# The paramagnetic window of an amphoteric dangling bond

## The centre and the result

**Four states, three charges.** An amphoteric dangling bond is modelled as one orbital that holds zero, one or two electrons. The empty orbital is the positive centre. The singly occupied orbital is neutral and has spin up or spin down. The doubly occupied orbital is negative, and by the Pauli principle its two electrons form a singlet. The spin-active fraction of the centres is therefore the neutral fraction $f_0$.

| Charge $s$ | Electrons $n_s$ | Energy $\mathcal E_s$ | Degeneracy $g_s$ |
|---|---|---|---|
| $+$ | 0 | $0$ | 1 |
| $0$ | 1 | $E_1$ | 2 |
| $-$ | 2 | $2E_1+U$ | 1 |

**What the energies mean.** Each energy belongs to the centre with its lattice relaxed, and is measured on the same scale as the local Fermi level $E_F$. Adding the first electron costs $E_1$, the $+/0$ level. Adding the second costs $E_2=E_1+U$, the $0/-$ level. This defines the correlation energy $U$, which may have either sign. Neither level contains the entropy of the spin.

The centres are identical and do not interact. Their vibrational spectrum is taken to be the same in the three charge states. The magnetic field is zero unless stated, the temperature $T$ is positive, and $k$ is Boltzmann's constant.

**What is to be shown.** In equilibrium,

$$f_0=\left[1+\tfrac12\exp\frac{E_1-E_F}{kT}+\tfrac12\exp\frac{E_F-E_1-U}{kT}\right]^{-1}.\tag{1}$$

As a function of $E_F$ this fraction has a single maximum,

$$f_0^{\max}=\frac{1}{1+\exp(-U/2kT)}\qquad\text{at}\qquad E_F=E_1+\frac U2 .\tag{2}$$

Two abbreviations are used throughout: $x=(E_F-E_1)/kT$ and $v=U/kT$.

## First derivation: counting arrangements

**Where the spin enters.** Take $N$ centres on fixed, distinguishable sites, with $N_s=Nf_s$ of them in charge state $s$. The charges can be distributed over the sites in a multinomial number of ways, and each neutral site then has two spin states. The number of arrangements is

$$\Gamma=\frac{N!}{N_+!\,N_0!\,N_-!}\;2^{N_0}.$$

For large $N$, Stirling's formula turns the entropy $S=k\ln\Gamma$ into

$$\frac SN=-k\sum_s f_s\ln\frac{f_s}{g_s}.$$

The vibrations contribute the same free energy to each charge state. They add a constant to what follows and are dropped.

**Where the Fermi level enters.** The centres exchange energy and electrons with a reservoir large enough to keep its $T$ and $E_F$. If the centres take up an energy $\Delta\mathcal E$ and $\Delta N_e$ electrons, the entropy of the reservoir changes by $-(\Delta\mathcal E-E_F\,\Delta N_e)/T$. Maximising the total entropy thus means minimising $\mathcal E-TS-E_FN_e$ for the centres. Per centre, this grand potential is

$$\omega=\sum_s f_s\left[\mathcal E_s-n_sE_F+kT\ln\frac{f_s}{g_s}\right].$$

**The minimisation.** The constraint $\sum_s f_s=1$ is imposed with a Lagrange multiplier $\Lambda$, so that for each $s$

$$\frac{\partial\omega}{\partial f_s}=\mathcal E_s-n_sE_F+kT\left[\ln\frac{f_s}{g_s}+1\right]=\Lambda .$$

The matrix of second derivatives is diagonal, with positive entries $kT/f_s$. Hence $\omega$ is strictly convex, and the stationary point is its unique minimum. Solving for $f_s$ shows it to be proportional to $g_s\exp[(n_sE_F-\mathcal E_s)/kT]$, with a common factor fixed by normalisation:

$$f_+=\frac1Z,\qquad f_0=\frac{2\exp x}{Z},\qquad f_-=\frac{\exp(2x-v)}{Z},\tag{3}$$

$$Z=1+2\exp x+\exp(2x-v).$$

Dividing the numerator and the denominator of $f_0$ by $2\exp x$ gives

$$f_0=\frac{1}{1+\tfrac12\exp(-x)+\tfrac12\exp(x-v)},$$

which is (1). Both factors $\tfrac12$ are ratios of degeneracies, $g_+/g_0$ and $g_-/g_0$. They are equal because each charged state is a single state that competes with the same doublet.

**The peak is the point of zero mean charge.** The mean electron number is $\bar n=f_0+2f_-=\partial\ln Z/\partial x$. From $\ln f_0=\ln2+x-\ln Z$ it follows that

$$\frac{\partial\ln f_0}{\partial x}=1-\bar n=f_+-f_- .$$

A second differentiation of $\ln Z$ gives the variance of the electron number,

$$\frac{\partial\bar n}{\partial x}=\overline{n^2}-\bar n^{\,2}>0.\tag{4}$$

So $\bar n$ rises monotonically from 0 to 2 and passes through 1 once. The fraction $f_0$ grows below that point and falls above it. At the crossing $f_+=f_-$, which by (3) requires $2x=v$, or $E_F=E_1+U/2$. There $Z=2+2\exp(v/2)$, and

$$f_0^{\max}=\frac{2\exp(v/2)}{2+2\exp(v/2)}=\frac1{1+\exp(-v/2)},$$

which is (2).

## Second derivation: following the jumps

**What is taken as known.** This route assigns no statistical weight to the states of the centre. It computes their probabilities from the rates of capture and emission. The band states $j$ of the reservoir, with energies $\epsilon_j$, are occupied according to the Fermi function

$$\phi(\epsilon)=\frac1{1+\exp[(\epsilon-E_F)/kT]}.$$

The vibrational states $a$ have energies $\eta_a$ above the relaxed minimum and thermal probabilities $p_a=\exp(-\eta_a/kT)/Z_L$, where $Z_L$ normalises them. They take up or supply the energy difference between a band state and a level in the gap.

**One jump and its reverse.** Choose two states of the centre that differ by one electron of a specified spin, with addition energy $E_i$, where $i=1$ or $2$. In a capture, an electron leaves the band state $j$ while the lattice goes from $a$ to $b$. Let the matrix element be $M_{jab}$, the same for either spin. Fermi's golden rule gives the capture rate

$$c_i=\frac{2\pi}{\hbar}\sum_{j,a,b}\phi(\epsilon_j)\,p_a\,|M_{jab}|^2\,\delta(\epsilon_j+\eta_a-E_i-\eta_b).$$

Emission starts from the lattice state $b$ and needs the band state to be empty. The coupling is Hermitian, so the squared matrix element is the same:

$$e_i=\frac{2\pi}{\hbar}\sum_{j,a,b}[1-\phi(\epsilon_j)]\,p_b\,|M_{jab}|^2\,\delta(\epsilon_j+\eta_a-E_i-\eta_b).$$

**The ratio of the rates is derived.** Compare the two sums term by term. The statistical factors stand in the ratio

$$\frac{1-\phi(\epsilon_j)}{\phi(\epsilon_j)}\,\frac{p_b}{p_a}=\exp\frac{\epsilon_j-E_F+\eta_a-\eta_b}{kT}.$$

The delta function sets $\epsilon_j+\eta_a-\eta_b=E_i$. The ratio is then the same for every term and comes out of the sum:

$$\frac{e_i}{c_i}=\exp\frac{E_i-E_F}{kT}.\tag{5}$$

The matrix elements and the density of band states have cancelled. No degeneracy appears, because (5) connects two individual states. The sum over $j$ includes the valence band, where emission of an electron is capture of a hole, so exchange of holes is covered as well.

**The factors of two count open channels.** An empty centre can capture either spin, each at the rate $c_1$. A neutral centre can emit the electron it has, at the rate $e_1$, or capture one of opposite spin, at the rate $c_2$. A negative centre can emit either of its electrons, each at the rate $e_2$. With $\sigma=\,\uparrow,\downarrow$ and $f_0=f_\uparrow+f_\downarrow$,

$$\begin{aligned}\dot f_+&=-2c_1f_++e_1f_0,\\ \dot f_\sigma&=c_1f_+-(e_1+c_2)f_\sigma+e_2f_-,\\ \dot f_-&=c_2f_0-2e_2f_- .\end{aligned}\tag{6}$$

The four time derivatives add up to zero, so the total probability is conserved.

**The steady state.** The charge states form a chain, $+\leftrightarrow0\leftrightarrow-$, and each end has one link. Setting the first and last lines of (6) to zero makes the net flow through each link vanish:

$$r_+\equiv\frac{f_+}{f_0}=\frac{e_1}{2c_1},\qquad r_-\equiv\frac{f_-}{f_0}=\frac{c_2}{2e_2}.$$

The middle line then holds with $f_\uparrow=f_\downarrow=f_0/2$. Normalisation gives

$$f_0=\frac1{1+r_++r_-}=\left[1+\frac{e_1}{2c_1}+\frac{c_2}{2e_2}\right]^{-1}.\tag{7}$$

By (5), $r_+=\tfrac12\exp(-x)$ and $r_-=\tfrac12\exp(x-v)$. Inserting these in (7) yields (1).

**The peak without differentiation.** The Fermi level cancels from the product of the two ratios:

$$r_+r_-=\frac{f_+f_-}{f_0^2}=\tfrac14\exp(-v).\tag{8}$$

This is the mass-action law for turning two neutral centres into a positive and a negative one, at the energy cost $U$. Completing the square gives

$$r_++r_-=\left(\sqrt{r_+}-\sqrt{r_-}\right)^2+\exp(-v/2).$$

The sum is smallest when $r_+=r_-$, that is at $x=v/2$, and its value there is $\exp(-v/2)$. With (7) this is (2).

**The steady state is reached.** Let all four rates be positive and constant in time. By (6), a spin imbalance $f_\uparrow-f_\downarrow$ decays at the rate $e_1+c_2$. The equations for $f_+$, $f_0$ and $f_-$ have one zero eigenvalue, belonging to the steady state, and two modes proportional to $\exp(-\lambda t)$ with

$$\lambda^2-A\lambda+D=0,\tag{9}$$

$$A=2c_1+e_1+c_2+2e_2,\qquad D=2c_1c_2+4c_1e_2+2e_1e_2 .$$

The discriminant is $A^2-4D=(2c_1+e_1-c_2-2e_2)^2+4e_1c_2$, which is positive. Since $A$ and $D$ are positive too, both roots are real and positive. The three charge fractions therefore relax to their steady values from any initial distribution, and the smaller root is the decay rate of their slower mode.

## Reading the result

**Why the neutral fraction measures the spins.** Let a field $B$ act through the Zeeman energy alone, shifting the two neutral states by $\mp\mu B$, where $\mu$ is the spin moment along the field. The middle term of $Z$ becomes $2\exp(x)\cosh(\mu B/kT)$. To first order in $B$, the mean moment per centre is

$$m=kT\,\frac{\partial\ln Z}{\partial B}=f_0\,\frac{\mu^2B}{kT}.$$

This is Curie's law for $Nf_0$ spins.

**The shape of the window.** With $y=(E_F-E_1-U/2)/kT$, equation (1) becomes

$$f_0=\frac1{1+\exp(-U/2kT)\cosh y}.\tag{10}$$

The window is symmetric about its peak. Changing $E_1$ moves it without altering its shape. Half the peak height is reached where $\cosh y=2+\exp(U/2kT)$, so the full width at half maximum is

$$W=2kT\operatorname{arcosh}\left[2+\exp(U/2kT)\right].\tag{11}$$

For $U/kT\to\infty$ the difference $W-U$ tends to $2kT\ln2$.

**Zero correlation energy leaves the window open.** At $U=0$ the sum $Z$ factorises into $(1+\exp x)^2$, and the two spin states fill independently. Then $f_0=2\phi(E_1)[1-\phi(E_1)]$, with a peak of $\tfrac12$, where the four states are equally likely. By (2), the peak lies above $\tfrac12$ for positive $U$ and below $\tfrac12$ for negative $U$.

**The populations do not cross at the levels.** From (3), $f_+=f_0$ at $E_F=E_1-kT\ln2$, and $f_0=f_-$ at $E_F=E_1+U+kT\ln2$. These crossings are separated by $U^*=U+2kT\ln2$. If the levels are defined as the crossings, the factors $\tfrac12$ in (1) are absorbed into them, and the peak reads

$$f_0^{\max}=\frac1{1+2\exp(-U^*/2kT)}.$$

A value of the correlation energy must therefore be accompanied by its convention.

**A model of the $P_{b1}$ centre.** Represent the $P_{b1}$ dangling bond of the Si/SiO$_2$ interface by these four states, with an assumed small correlation energy $U$ = 100 meV. The numbers that follow are the model's. At 300 K, where $kT$ = 25.9 meV, the peak lies 50 meV above $E_1$ and has the height 0.874. Each charged state holds a fraction 0.0631 there. The window is 149 meV wide, which exceeds both $U$ and $U^*$ = 136 meV. Putting $U^*$ into (2) in place of $U$ would give the overestimate 0.933.

The table repeats the calculation at the same temperature for other assumed values of $U$.

| $U$ (meV) | $f_0^{\max}$ | $f_+=f_-$ at the peak | $W$ (meV) |
|---|---|---|---|
| −100 | 0.126 | 0.437 | 72.2 |
| 0 | 1/2 | 1/4 | 91.1 |
| 50 | 0.725 | 0.138 | 114 |
| 100 | 0.874 | 0.0631 | 149 |
| 300 | 0.997 | 0.00151 | 336 |

**Counting spins before and after stress.** The number of spins is $Nf_0$, so it changes when centres are created and also when the Fermi level moves. In the model with $U$ = 100 meV, moving $E_F$ by 100 meV to either side of the peak lowers $f_0$ to 0.224. The spin count falls by a factor of 3.90 with no change in $N$. A ratio of two spin counts equals the ratio of the numbers of centres when $f_0$ is the same in both.

The window of the model centre is compared here with those for the other values of $U$ in the table, each drawn from (10) at 300 K against the distance of $E_F$ from its peak. As $U$ rises, the low peak at negative $U$ passes through $\tfrac12$ at $U=0$ and broadens into a plateau close to 1. The marked shifts of 100 meV to either side remove most of the model centre's spins, but leave $f_0$ at 0.93 for $U$ = 300 meV.

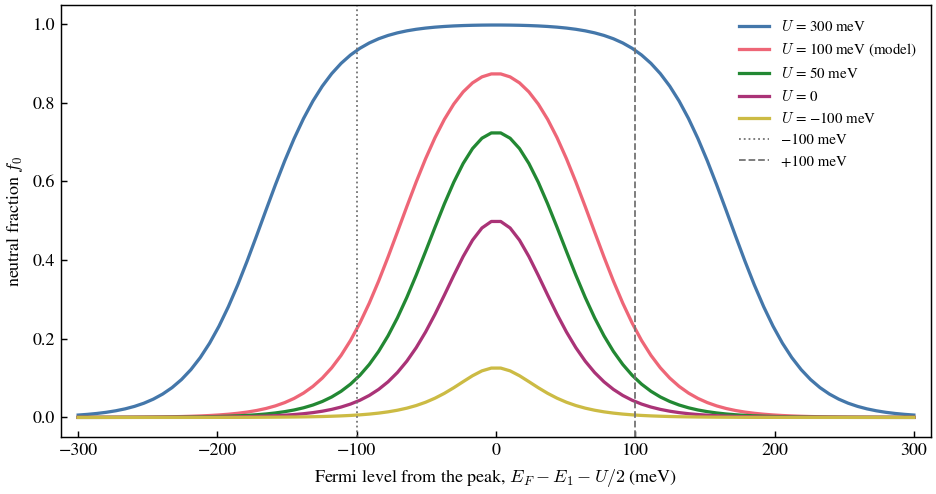

## What each route assumes

**Common premises.** Both routes use the four states of the first table, a fixed number of centres, and values of $E_1$ and $U$ that do not depend on the charges of other centres. Their agreement checks the statistics of this model and leaves these shared premises untested.

Both routes also take the centres to be identical. If $E_1$ varies from centre to centre at a common $U$, each centre obeys (1) with its own level. The mean of $f_0$ then cannot exceed (2), and a spin count $N_{\rm spin}$ gives the bound $N\ge N_{\rm spin}[1+\exp(-U/2kT)]$.

**The vibrational premise enters at different steps.** Suppose the charge states have different vibrational partition functions $Z_{L,s}$. In the counting route, each weight in (3) gains the factor $Z_{L,s}$. In the rate route, $p_b/p_a$ gains the ratio of the partition function before capture to that after capture. Either way, (1) and (2) keep their form with

$$E_1\to E_1-kT\ln\frac{Z_{L,0}}{Z_{L,+}},\qquad U\to U-kT\ln\frac{Z_{L,+}Z_{L,-}}{Z_{L,0}^2}.$$

The two parameters then are differences of free energy.

**The counting route assumes equilibrium.** It needs one temperature, one Fermi level, a large reservoir, many centres and the principle of maximum entropy. It makes no assumption about how electrons reach the centre, so its result is independent of the mechanism of exchange. It contains no rate and gives no time for the approach to equilibrium.

**The rate route assumes a mechanism.** It needs a coupling weak enough for the golden rule, spin-independent matrix elements, and transfer of one electron at a time. The band electrons and the lattice must return to their thermal distributions between jumps, so that the rates carry no memory. Equilibrium of the centre is a conclusion here: after a change of $E_F$, the neutral fraction approaches (1) through two modes whose decay rates are the roots of (9).

**Where the routes part.** Equation (7) was obtained from (6) without using a Fermi level. It therefore still holds when the conduction and valence bands have separate quasi-Fermi levels $F_n$ and $F_p$ at a common temperature, a case outside the premises of the counting route. The rates of the two bands add, and each pair obeys (5) with its own Fermi level. If $w_i$ is the share of the conduction band in $c_i$, then

$$\frac{e_i}{c_i}=G_i\exp\frac{E_i}{kT},\qquad G_i=w_i\exp\left(-\frac{F_n}{kT}\right)+(1-w_i)\exp\left(-\frac{F_p}{kT}\right).$$

The right side of (8) is multiplied by $G_1/G_2$. For equal shares this factor is 1, and (1) holds with the effective Fermi level $-kT\ln G_1$. For unequal shares the bound changes.

Take the limiting case $w_1=1$, $w_2=0$, with a fixed splitting $\Delta=F_n-F_p$. Then $G_1/G_2=\exp(-\Delta/kT)$, and completing the square as before gives

$$f_0^{\max}=\frac1{1+\exp[-(U+\Delta)/2kT]}\qquad\text{at}\qquad\frac{F_n+F_p}{2}=E_1+\frac U2 .$$

For the model centre with $U$ = 100 meV and a splitting of 100 meV, this peak is 0.980, above the equilibrium value 0.874. Inferring the correlation energy from the peak height by inverting (2), $U=2kT\ln[f_0^{\max}/(1-f_0^{\max})]$, would return $U+\Delta$ in this steady state, and it returns $U$ when the two bands share one Fermi level.